\section*{Critical diameter of a silicon wire grown through a gold droplet}

\subsection*{System, premises and signs}

I consider a straight silicon wire of length $L$ that carries a liquid gold--silicon droplet on its top face. The gas around it contains $\mathrm{SiCl_4}$, $\mathrm{H_2}$ and $\mathrm{HCl}$. I want the smallest diameter at which this wire can lengthen steadily, expressed through the driving force that the same gas has for flat bulk silicon.

My premises are these.

\begin{enumerate}
\item Temperature $T$ and total pressure are fixed. The gas is an ideal mixture, and so large that the growth of one wire leaves its partial pressures unchanged.
\item The wire is a circular cylinder of constant diameter $d$. Silicon enters it through the top face alone, so nothing deposits on the sidewall.
\item Each silicon atom in the wire occupies the volume $V$. I define $d$ by this volume: a length $L$ that holds $N$ atoms satisfies $\pi d^2L/4=NV$.
\item The sidewall costs a free energy $s$ per unit area. This is the full change in free energy when unit area is formed in the given gas, with adsorption from the gas included. I take $s$ as independent of $d$, of direction around the wire and of small changes in gas composition.
\item The interior of the wire has the chemical potential $\mu_s$ of flat bulk silicon at the same $T$. Elastic strain, gravity and the pressure dependence of $\mu_s$ are left out of the model.
\item The droplet keeps all its gold. In steady growth its silicon content, its shape and its contact with the wire are also constant.
\item The transfer of silicon from gas to wire is the one irreversible process that I count.
\end{enumerate}

Chemical potentials are per atom or per molecule. A driving force $\Delta\mu$ is positive when the transfer of silicon towards the wire lowers the total Gibbs free energy $G$ of gas, droplet and wire. At fixed $T$ and total pressure a spontaneous process lowers $G$, and this is the criterion I use.

\subsection*{Driving force for flat silicon}

The net deposition reaction is
\begin{equation}
\mathrm{SiCl_4}+2\,\mathrm{H_2}\longrightarrow \mathrm{Si}+4\,\mathrm{HCl}.
\label{eq:reaction}
\end{equation}
One reaction event delivers one silicon atom. The gas therefore gives up the free energy
\begin{equation}
\mu_g=\mu_{\mathrm{SiCl_4}}+2\mu_{\mathrm{H_2}}-4\mu_{\mathrm{HCl}}
\label{eq:mug}
\end{equation}
per atom delivered, and $\mu_g$ acts as the chemical potential of silicon in the gas. For flat bulk silicon the driving force is
\begin{equation}
\Delta\mu_0=\mu_g-\mu_s .
\label{eq:dmu0def}
\end{equation}

To express it through pressures I use the ideal-gas form $\mu_i=\mu_i^\circ(T)+k_BT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure. I collect the pressures in the reaction quotient
\begin{equation}
Q=\frac{p_{\mathrm{HCl}}^4}{p_{\mathrm{SiCl_4}}\,p_{\mathrm{H_2}}^2},
\label{eq:Q}
\end{equation}
which has the dimension of a pressure, because four gas molecules replace three. Substitution into (\ref{eq:mug}) gives
\begin{equation}
\mu_g=\mu_g^\circ(T)-k_BT\ln\frac{Q}{p^\circ},
\qquad
\mu_g^\circ=\mu^\circ_{\mathrm{SiCl_4}}+2\mu^\circ_{\mathrm{H_2}}-4\mu^\circ_{\mathrm{HCl}} .
\end{equation}
Let $K(T)$ be the value of $Q$ at which the gas is in equilibrium with flat silicon. There $\mu_g=\mu_s$, hence $\mu_s=\mu_g^\circ-k_BT\ln(K/p^\circ)$. I subtract this from $\mu_g$. The standard terms and $p^\circ$ cancel, and
\begin{equation}
\Delta\mu_0=k_BT\ln S,\qquad S=\frac{K}{Q}.
\label{eq:dmu0}
\end{equation}
$S$ is the supersaturation. Flat silicon grows for $S>1$ and is etched for $S<1$. More $\mathrm{HCl}$ raises $Q$ and lowers the driving force, which is the sign that (\ref{eq:reaction}) requires of a product.

\subsection*{Free energy of an added segment}

Now I let the wire lengthen by $\delta L$ at constant diameter. The number of atoms added follows from the definition of $d$:
\begin{equation}
\delta N=\frac{\pi d^2}{4V}\,\delta L .
\label{eq:dN}
\end{equation}
The new segment also has a new sidewall of area
\begin{equation}
\delta A=\pi d\,\delta L=\frac{4V}{d}\,\delta N .
\label{eq:dA}
\end{equation}
In the last step I eliminated $\delta L$ with (\ref{eq:dN}).

The other interfaces need a check. The top face, between liquid and solid, has moved up by $\delta L$, but its area is still $\pi d^2/4$. The free surface of the droplet and its contact line have moved with it, unchanged in size. The droplet holds as much gold and silicon as before. Its whole contribution to $G$, surfaces included, is thus the same before and after. The base of the wire has not changed either.

What remains is the loss $\mu_g\,\delta N$ from the gas, the gain $\mu_s\,\delta N$ in the interior of the wire, and the sidewall term:
\begin{equation}
\delta G=-\mu_g\,\delta N+\mu_s\,\delta N+s\,\delta A
=-\left(\Delta\mu_0-\frac{4Vs}{d}\right)\delta N .
\label{eq:dG}
\end{equation}
The driving force per atom for axial growth is $-\delta G/\delta N$, so
\begin{equation}
\boxed{\;\Delta\mu=\Delta\mu_0-\frac{4Vs}{d}\;}
\label{eq:dmu}
\end{equation}

Since $\Delta\mu$ does not depend on $L$, I can sum (\ref{eq:dG}) over many segments. Lengthening the wire from $L_1$ to $L_2$ changes the free energy by
\begin{equation}
G(L_2)-G(L_1)=-\frac{\pi d^2}{4V}\,(L_2-L_1)\,\Delta\mu .
\end{equation}
This is a straight line in $L$. A wire with $\Delta\mu<0$ thus gains nothing from being long already: each further segment costs as much as the one before.

\subsection*{Why the factor is four}

The pressure jump across a cylindrical surface with isotropic tension $s$ is $2s/d$, and multiplied by $V$ it gives $2Vs/d$, half the term in (\ref{eq:dmu}). I resolve the difference by asking where the atoms go. If they were spread over the sidewall at constant length, the diameter would increase, and the area formed per volume added would be
\begin{equation}
\left(\frac{\partial A}{\partial d}\right)_{\!L}\bigg/
\left(\frac{\partial (\pi d^2L/4)}{\partial d}\right)_{\!L}
=\frac{\pi L}{\pi dL/2}=\frac{2}{d},
\qquad A=\pi dL .
\label{eq:radial}
\end{equation}
For axial growth at constant diameter, (\ref{eq:dA}) gives $\delta A/(V\,\delta N)=4/d$. The growth here is axial, so the factor is four.

A faceted wire confirms that the term comes from sidewall creation. Let the cross-section be a polygon whose sides all touch an inscribed circle of diameter $d$, and let every facet have the same $s$, with no extra energy for edges. Lines from the centre to the corners divide the polygon into triangles of height $d/2$. With perimeter $P$, the cross-sectional area is therefore
\begin{equation}
A_c=\frac12\,P\,\frac d2=\frac{Pd}{4},
\qquad
\frac{P}{A_c}=\frac4d .
\label{eq:polygon}
\end{equation}
The sidewall energy per added atom is $VsP/A_c=4Vs/d$. Flat facets give the same result as the round wire, provided that $d$ is the diameter of the inscribed circle.

\subsection*{The droplet as an intermediate}

Silicon passes through the droplet, whose own surface is curved. I have to show that this curvature leaves (\ref{eq:dmu}) intact. Let $G_D$ be the free energy of the droplet with all its interfaces, and $n$ the number of silicon atoms in it. At fixed gold content, $d$, $T$ and total pressure,
\begin{equation}
\mu_l=\frac{\partial G_D}{\partial n}
\label{eq:mul}
\end{equation}
is the chemical potential of silicon in the droplet. It contains the effect of the curved liquid surface. I abbreviate the free energy per atom placed in the wire as
\begin{equation}
\mu_w=\mu_s+\frac{4Vs}{d}.
\label{eq:muw}
\end{equation}
The two steps have the driving forces
\begin{equation}
\Delta\mu_{gl}=\mu_g-\mu_l,\qquad
\Delta\mu_{lw}=\mu_l-\mu_w ,
\end{equation}
and their sum is
\begin{equation}
\Delta\mu_{gl}+\Delta\mu_{lw}=\mu_g-\mu_w=\Delta\mu .
\end{equation}
The potential $\mu_l$ cancels, and the surface energy of the droplet cancels with it. The droplet divides the driving force between the two steps and leaves the total unchanged.

\subsection*{Condition for steady growth}

\textit{Necessary condition.} Steady growth means $\delta N>0$ with an unchanged droplet. As a spontaneous process at a finite rate it must have $\delta G<0$. By (\ref{eq:dG}) this demands $\Delta\mu>0$, whatever the rate laws of the two steps are.

\textit{Sufficient condition.} To show that $\Delta\mu>0$ also produces growth, I need rate laws. I assume that each step responds linearly to its driving force, in either direction, with positive coefficients $a$ and $b$ for the whole wire:
\begin{equation}
J_{gl}=a(\mu_g-\mu_l),\qquad J_{lw}=b(\mu_l-\mu_w).
\label{eq:rates}
\end{equation}
Both are atoms per time. In the steady state they are equal. From $a(\mu_g-\mu_l)=b(\mu_l-\mu_w)$ I find
\begin{equation}
\mu_l^*=\frac{a\mu_g+b\mu_w}{a+b}.
\label{eq:mulstar}
\end{equation}
I put this back into the first rate. Because $\mu_g-\mu_l^*=b(\mu_g-\mu_w)/(a+b)$,
\begin{equation}
J=\frac{ab}{a+b}\,\Delta\mu .
\label{eq:J}
\end{equation}
The prefactor is positive, so $J$ has the sign of $\Delta\mu$.

The droplet also has to reach this state. I assume that a liquid composition with $\mu_l=\mu_l^*$ exists, and that $\mu_l$ increases with $n$ at fixed $d$. The silicon balance of the droplet is
\begin{equation}
\frac{dn}{dt}=J_{gl}-J_{lw}=-(a+b)\left[\mu_l(n)-\mu_l^*\right].
\label{eq:relax}
\end{equation}
A droplet with too much silicon has $\mu_l>\mu_l^*$ and loses silicon. One with too little gains it. The steady state is therefore stable against changes in $n$.

\subsection*{Critical diameter}

Growth requires $\Delta\mu>0$. For $\Delta\mu_0>0$ I can multiply $\Delta\mu_0>4Vs/d$ by the positive ratio $d/\Delta\mu_0$, which gives
\begin{equation}
\boxed{\;d>d_c,\qquad d_c=\frac{4Vs}{\Delta\mu_0}=\frac{4Vs}{k_BT\ln S}\;}
\label{eq:dc}
\end{equation}
For $\Delta\mu_0\le0$ and $s>0$, $\Delta\mu$ is negative at every finite diameter and no wire grows. Expressed through $d_c$, the driving force reads
\begin{equation}
\Delta\mu=\Delta\mu_0\left(1-\frac{d_c}{d}\right).
\label{eq:scaled}
\end{equation}
At $d=d_c$ the rate (\ref{eq:J}) is zero. Below $d_c$ it is negative, and the model wire shortens as its silicon returns through the droplet to the gas.

\subsection*{Growth speed near the threshold}

The threshold can be read from growth speeds if the rate coefficients scale with the top area. I assume $a=\alpha\pi d^2/4$ and $b=\beta\pi d^2/4$, with $\alpha$ and $\beta$ independent of $d$. For the supply step this holds when droplets of all sizes have the same shape and the coefficient per unit liquid surface is constant. The growth speed is $u=dL/dt=4VJ/(\pi d^2)$, hence
\begin{equation}
u=u_\infty\left(1-\frac{d_c}{d}\right),
\qquad
u_\infty=V\,\frac{\alpha\beta}{\alpha+\beta}\,\Delta\mu_0 .
\label{eq:u}
\end{equation}
The speed is linear in $1/d$ and reaches zero at $1/d_c$. Two wires of different diameters $d_1$ and $d_2$, with speeds $u_1$ and $u_2$ in the same gas, fix the threshold. I eliminate $u_\infty$ through $u_1(1-d_c/d_2)=u_2(1-d_c/d_1)$ and obtain
\begin{equation}
d_c=\frac{u_1-u_2}{u_1/d_2-u_2/d_1}.
\label{eq:two}
\end{equation}

\subsection*{What the gas must supply}

Read in the other direction, (\ref{eq:dc}) sets the supersaturation that a wire of given diameter needs:
\begin{equation}
S>\exp\!\left(\frac{4Vs}{k_BT\,d}\right).
\label{eq:Smin}
\end{equation}
With $S=Kp_{\mathrm{SiCl_4}}p_{\mathrm{H_2}}^2/p_{\mathrm{HCl}}^4$ this becomes an upper limit on the product gas at fixed $p_{\mathrm{SiCl_4}}$ and $p_{\mathrm{H_2}}$:
\begin{equation}
p_{\mathrm{HCl}}<p_{\max}(d)=
\left[K\,p_{\mathrm{SiCl_4}}\,p_{\mathrm{H_2}}^2\,
\exp\!\left(-\frac{4Vs}{k_BT\,d}\right)\right]^{1/4}.
\label{eq:pmax}
\end{equation}
The limit falls as $d$ decreases. For a small relative change of the $\mathrm{HCl}$ pressure, I differentiate (\ref{eq:dc}) with $\partial\ln S/\partial\ln p_{\mathrm{HCl}}=-4$:
\begin{equation}
\frac{\partial\ln d_c}{\partial\ln p_{\mathrm{HCl}}}=\frac{4}{\ln S}.
\label{eq:sens}
\end{equation}
The closer the gas is to equilibrium with flat silicon, the more strongly the critical diameter responds to $\mathrm{HCl}$.

\subsection*{Numerical illustration}

I take a model silicon wire under a gold--silicon droplet at $T=1250$ K. The partial pressures at the wire are 2000 Pa of $\mathrm{SiCl_4}$, 98000 Pa of $\mathrm{H_2}$ and 4000 Pa of $\mathrm{HCl}$. Three parameters are assumed: an atomic volume $V=0.02$ nm$^3$, a sidewall energy $s=1.2$ J/m$^2$ and an equilibrium quotient $K=16$ Pa. The results below are those of this model.

From (\ref{eq:Q}) the quotient is $Q=13.3$ Pa, and the supersaturation is $S=1.20$. Equation (\ref{eq:dmu0}) gives $\Delta\mu_0=19.7$ meV per atom. The critical diameter is then
\begin{equation}
d_c=\frac{4Vs}{\Delta\mu_0}=30.4\ \mathrm{nm}.
\end{equation}

For a wire of diameter 80 nm the sidewall term is 7.49 meV. The remaining driving force is 12.2 meV, which is positive, so this wire grows. With the area scaling assumed for (\ref{eq:u}), its speed is 0.619 of $u_\infty$. For a wire of diameter 20 nm the sidewall term is 30.0 meV and the driving force is −10.3 meV. It is negative, so this wire cannot grow in the same gas.

The driving force $\Delta\mu$ per atom is plotted against the wire diameter for three $\mathrm{HCl}$ pressures, with $T=1250$ K, the $\mathrm{SiCl_4}$ and $\mathrm{H_2}$ pressures and the assumed parameters held at the values above. Each curve crosses zero at its critical diameter, which is 30.4 nm at an $\mathrm{HCl}$ pressure of 4000 Pa. More $\mathrm{HCl}$ lowers the whole curve and moves the crossing to thicker wires.

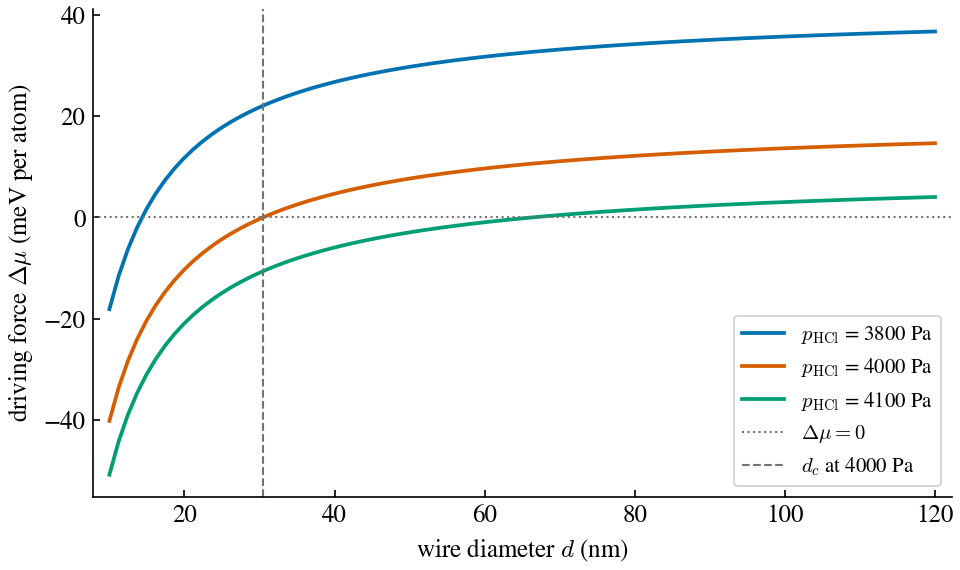

Equation (\ref{eq:pmax}) gives the tolerance of the thicker wire to the reaction product: at the same $\mathrm{SiCl_4}$ and $\mathrm{H_2}$ pressures its growth stops when the $\mathrm{HCl}$ pressure reaches 4115 Pa.